Sagnac phase for matter waves: an electron biprism interferometer on a turntable

A matter-wave interferometer that rotates as a rigid body acquires a phase difference proportional to its rotation rate, its enclosed area and the particle mass. The derivation below starts from the Schrödinger equation in a non-rotating frame, moves to the turntable frame with the rotation operator, and follows the phase along the two arms. An electron biprism interferometer supplies the numbers.

1. Premises and conventions

(a) The laboratory frame is inertial. The turntable rotates with constant angular velocity Ω, a vector along the axis whose direction follows the right-hand rule. The origin of the position vector r lies on the axis.

(b) The particle has mass m and obeys the non-relativistic Schrödinger equation. Spin is left out.

(c) Source, biprism and detector are fixed to the turntable. In the turntable frame they produce a potential energy V(r) that depends neither on time nor on Ω. There is no magnetic field in that frame; section 7 adds a weak one.

(d) The source emits at a fixed energy E, defined as the eigenvalue of the turntable-frame Hamiltonian. Both arms start at the same source point with the same phase.

(e) Ray optics holds: along each arm the wave has one smooth phase function and a slowly varying amplitude, and E − V is positive.

(f) Results are kept to first order in Ω.

Phases carry the time factor exp(−iEt/ħ), so a wave moving along +x has a phase that grows with x. The phase difference is Δφ = φ₁ − φ₂, arm 1 minus arm 2. The closed loop runs from the source along arm 1 to the detection point P and back along arm 2. The vector area A of the loop has its direction set by the right-hand rule for this sense of travel.

2. The Hamiltonian on the turntable

Let p = −iħ∇ be the momentum operator and L = r × p the orbital angular momentum. The operator

U(t) = exp(−iΩ·L t/ħ)

turns a state about the axis by the angle Ωt. The apparatus turns with the table, so the laboratory Hamiltonian is

H_lab(t) = p²/(2m) + U V U†.

Define the turntable-frame state ψ = U†Ψ, where Ψ is the laboratory state. Differentiate with the product rule:

iħ ∂ψ/∂t = iħ (∂U†/∂t) Ψ + U† H_lab Ψ.

The first term follows from ∂U†/∂t = (i/ħ) Ω·L U†, which gives −Ω·L ψ. In the second term, Ψ = Uψ. The kinetic energy is invariant under rotations, so U† p² U = p², and U†(U V U†)U = V. Hence

iħ ∂ψ/∂t = H ψ,  H = p²/(2m) + V − Ω·L.   (1)

The rotation symmetry of the kinetic energy thus leaves one new term, −Ω·L, and the Hamiltonian no longer depends on time.

Now introduce the local velocity of the table,

u(r) = Ω × r.

The triple product gives Ω·(r × p) = (Ω × r)·p = u·p. The divergence of u is zero, so p·u and u·p are the same operator. Expanding a square therefore gives

(p − mu)²/(2m) = p²/(2m) − u·p + mu²/2.

Solve this for p²/(2m) − u·p and insert the result in (1):

H = (p − mu)²/(2m) + V − mu²/2.   (2)

The vector mu stands where the product of charge and vector potential stands in the Hamiltonian of a charged particle. The last term is the centrifugal potential energy. It is of second order in Ω.

3. The equation for the phase

Write the stationary wave in one arm as ψ = a exp(iS/ħ), with a real amplitude a and a real function S. The phase is φ = S/ħ. One application of p − mu gives

(p − mu)ψ = exp(iS/ħ) (∇S − mu − iħ∇) a.

Apply the operator a second time, insert the result in Hψ = Eψ, and take the real part after removing the factor exp(iS/ħ):

|∇S − mu|² − ħ²(∇²a)/a = 2m(E − V) + m²u².

Premise (e) allows the term with ∇²a to be dropped. The phase equation is then

|∇S − mu|² = 2m(E − V) + m²u².   (3)

4. First order in the rotation rate

Expand S = S₀ + S₁ + …, where S₀ belongs to the table at rest and S₁ is proportional to Ω. At order zero, (3) reads

|∇S₀|² = 2m(E − V) = p₀²,

where p₀ is the magnitude of the particle momentum on the table at rest. The rays at rest follow the direction of ∇S₀. With t the unit tangent of a ray, ∇S₀ = p₀ t.

At first order, the right side of (3) contributes nothing because m²u² is of second order. The left side contributes

2∇S₀·(∇S₁ − mu) = 0.

Insert ∇S₀ = p₀ t and divide by 2p₀, which premise (e) makes positive:

t·∇S₁ = m u·t.

The left side is the derivative of S₁ with respect to arc length along the ray. Integration from the source to P gives

S₁(P) − S₁(source) = m ∫ u·dl,   (4)

taken along the ray of the table at rest.

Two consequences follow. First, p₀ has cancelled, so for given arms the first-order phase does not depend on the speed of the particle, even where V changes that speed along the way. Second, the bending of the rays by the Coriolis force needs no separate correction at this order: the integral in (4) runs along the unbent ray.

5. From two arms to an area

The two partial waves overlap at P. The Schrödinger equation is linear, so their sum is a solution, and the intensity is

|ψ₁ + ψ₂|² = a₁² + a₂² + 2a₁a₂ cos(φ₁ − φ₂).

Write (4) for each arm and subtract. The source value of S₁ is common to both arms and drops out. Going back along arm 2 reverses the sign of its integral, so the two integrals combine into a closed loop. The part of φ₁ − φ₂ caused by rotation is

Δφ = (m/ħ) ∮ (Ω × r)·dl.   (5)

The triple product and the constancy of Ω give

∮ (Ω × r)·dl = Ω·∮ r × dl.

For a short step dl, the vector ½ r × dl is the area of the triangle spanned by r and dl. The closed sum is the vector area of the loop:

A = ½ ∮ r × dl.

Therefore

Δφ = 2m Ω·A/ħ.   (6)

This is the Sagnac phase for matter waves. It is positive when the loop sense, out along arm 1 and back along arm 2, agrees with the sense of rotation.

Equation (6) contains the loop through its vector area alone, so loops of different shape but equal vector area give equal phases. The position of the axis also drops out. Moving the axis by a constant vector r₀ replaces r by r − r₀ and changes the loop integral by −(Ω × r₀)·∮ dl. This is zero because the loop closes.

6. A check in the laboratory frame

A circular guide of radius R, centred on the axis and perpendicular to it, tests the factor 2 and the sign. A wave is split at one point of the guide and recombined at the opposite point. Let the particle have speed v relative to the table in both halves, with the same constant potential energy.

Each half takes the time πR/v. In the laboratory, the speed is v + ΩR in the half that runs with the rotation and v − ΩR in the other. The phase of a ray between two events is its classical action divided by ħ. The potential-energy parts are equal and cancel, and the kinetic parts leave

Δφ = (m/(2ħ)) [(v + ΩR)² − (v − ΩR)²] (πR/v).

The bracket equals 4vΩR, so

Δφ = 2mΩ(πR²)/ħ.

The enclosed area is πR², in agreement with (6). The speed cancels here because the difference in kinetic energy grows as v while the travel time falls as 1/v.

7. Reversal of rotation and stray magnetic fields

The total phase difference at P also contains a part Δφ₀ that exists on the table at rest. Assume that the total can be expanded in powers of the signed rotation rate. Subtracting the phase at −Ω from the phase at +Ω removes Δφ₀ and every even order. What remains is

Δφ_total(Ω) − Δφ_total(−Ω) = 4m Ω·A/ħ + terms of third order and higher.   (7)

Reversing the table therefore doubles the signal and removes the second-order centrifugal contribution.

Now let a weak, uniform and static magnetic field B be present in the turntable frame, and let the particle have charge q. With the vector potential 𝒜, the operator p − mu in (2) becomes p − mu − q𝒜. Treat 𝒜 as first order, like Ω, and drop products of the two. The steps of section 4 then add q𝒜 to mu in (4). Since the loop integral of 𝒜 is B·A by Stokes' theorem, the phase becomes

Δφ = (2mΩ + qB)·A/ħ.   (8)

A field parallel or antiparallel to the axis with magnitude 2mΩ/|q| thus produces a phase of the same magnitude as the rotation. If B stays the same when the table is reversed, its first-order phase drops out of the difference in (7).

8. Comparison with light

Consider light that travels in vacuum between mirrors fixed to the same turntable. Its two arms start at one point, meet at another and enclose the same vector area A. Its angular frequency on the table is ω, and the reflection phases do not depend on Ω.

While light advances by t dl relative to the table in the time dτ, the table itself moves by u dτ. In the laboratory the light covers the sum of both at speed c:

|t dl + u dτ| = c dτ.

Squaring gives

dl² + 2 u·t dl dτ + u² dτ² = c² dτ².

To first order in u, the solution is

dτ = dl/c + u·t dl/c².   (9)

Rotation also shifts the light path by an amount of first order. By Fermat's principle the travel time at rest is stationary against such a shift, so the time changes in second order alone. The integral of (9) may be taken along the path at rest.

A wave that arrives after the travel time τ has the phase +ωτ relative to the source. The rotation part of the phase difference is

Δφ_light = (ω/c²) ∮ (Ω × r)·dl = 2ω Ω·A/c².   (10)

Divide (6) by (10) for equal Ω·A different from zero:

Δφ/Δφ_light = mc²/(ħω).   (11)

The ratio is the rest energy of the particle divided by the photon energy. It compares equal areas and equal loop layouts, in which each partial wave travels one arm once.

9. Numerical illustration: the electron biprism

The model interferometer lies flat on the turntable, with its area vector along the axis. A point source sends electrons past both sides of a thin, positively charged filament. The filament deflects the two partial beams towards each other. The model treats each deflection as a sudden kink in the filament plane, with straight rays before and after it.

The given data are:

Kinetic energy in the arms: K = 1000 eV
Distance from source to filament plane: a = 100 mm
Distance from filament plane to detector: b = 200 mm
Separation of the rays in the filament plane: d = 20 µm
Rotation rate: f = 0.5 revolutions per second

The kinetic energy is less than one hundredth of the electron rest energy, in line with premise (b).

Step 1, area. The loop consists of two triangles with the common base d and the heights a and b. Its area is

A = d(a + b)/2 = 3 mm².

Step 2, angular velocity. Ω = 2πf = 3.14 rad/s.

Step 3, Sagnac phase. With the electron mass in (6),

Δφ = 2mΩA/ħ = 0.163 rad.

This is 0.0259 of a fringe. The kinetic energy has not entered.

Step 4, reversal. Turning the table first one way and then the other at the same rate gives, by (7), a phase change of 2Δφ = 0.326 rad.

Step 5, displacement on the detector. The de Broglie wavelength is

λ = h/√(2mK) = 0.0388 nm.

At the centre of the detector the two rays meet at the small angle d/b. A sideways step x changes their phase difference by 2πxd/(λb) in magnitude, so the fringe spacing is

s = λb/d = 388 nm.

Reversal moves the fringes by s · 2Δφ/(2π) = 20.1 nm. The kinetic energy enters this displacement through the fringe spacing, although it does not enter the phase.

Step 5 is illustrated by the fringes near the centre of the detector for the two directions of rotation at 0.5 revolutions per second, with K = 1000 eV and the given a, b and d. The curves assume equal amplitudes in the two arms and Δφ₀ = 0 at x = 0, and x is counted positive in the direction in which Δφ grows. Reversal shifts the whole pattern sideways by 20.1 nm, a small part of the fringe spacing, and leaves its shape unchanged.

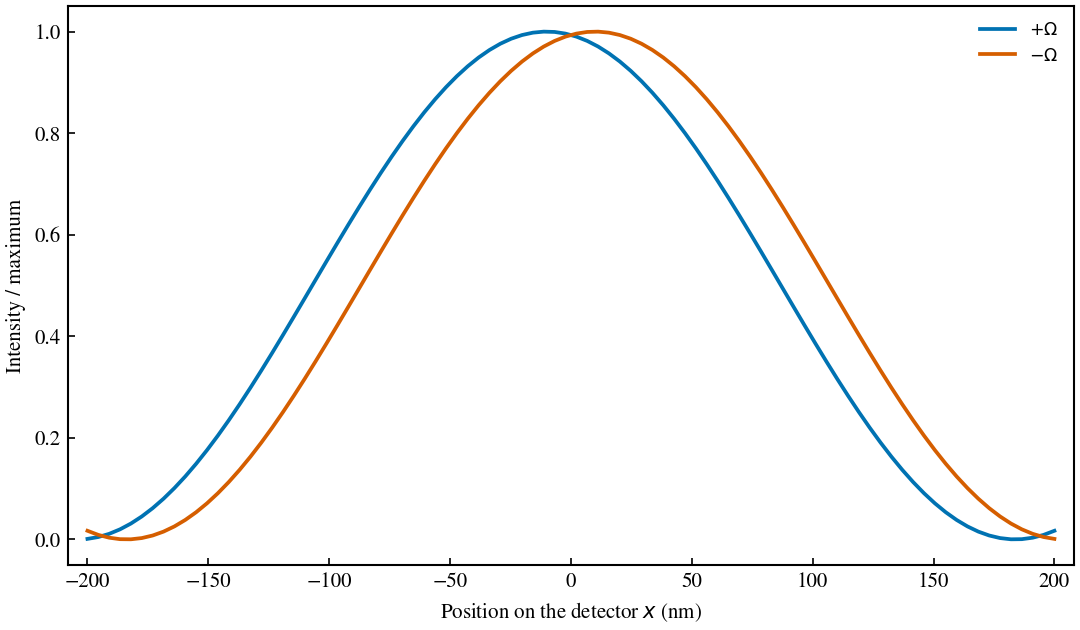

Step 6, magnetic equivalent. By (8), a field along the axis of magnitude

2mΩ/e = 3.57 × 10⁻¹¹ T

gives the same magnitude of phase as the rotation, where e is the elementary charge.

Step 7, light with the same area. For light with a given vacuum wavelength of 500 nm, (10) gives

Δφ_light = 7.90 × 10⁻⁷ rad.

The ratio of the electron phase to the light phase is 2.06 × 10⁵, which is the value of mc²/(ħω) required by (11).

For this model interferometer, the complete result is a Sagnac phase of 0.163 rad at 0.5 revolutions per second, and twice that phase between the two directions of rotation.